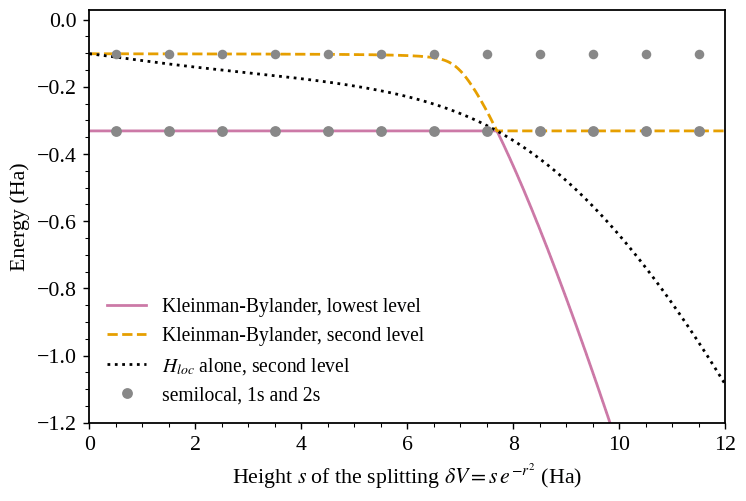

A model electron in a softened Coulomb well, not a particular atom, has two lowest s levels, marked by the grey dots. Its fixed potential is split into a local part, kept in $H_{loc}$, and a correction $\delta V$ of height $s$. The Kleinman-Bylander formula replaces $\delta V$ by a single projector built to act exactly on the 1s state.

**Over what range of $s$ does this formula give both the lowest and the second level to within 0.05 Ha?**

A. From 0 to about 2.5 Ha  
B. From 0 to about 7 Ha  
C. From 0 to about 7.7 Ha  
D. Over the whole range drawn

**Answer: B.** The solid line stays on the lower dots until about 7.7 Ha, so the second level sets the limit. Follow the dashed curve: it has sunk 0.05 Ha below the upper dots near $s=7$ Ha. The failure is abrupt. At 6 Ha the error is still only about 0.005 Ha, so a much stricter tolerance would shorten the range by little.

**Why the others fail**

- **A** is where the dotted curve, the second level of $H_{loc}$ with no correction at all, has sunk by 0.05 Ha. The single projector keeps that level within tolerance nearly three times as far.
- **C** is where the *lowest* level fails. By then the dashed curve has fallen through the entire gap between the two rows of dots.
- **D** relies on the 1s energy remaining a level at every $s$. It does, but past the crossing it is the dashed curve that carries it: the true ground state has become the second level, above a spurious "ghost" state.

The dotted curve tells you when the ghost must appear. For this positive $\delta V$, one projector can't lift the lowest level above the second level of $H_{loc}$. Once the dotted curve drops below the 1s energy, something must therefore lie beneath the true ground state.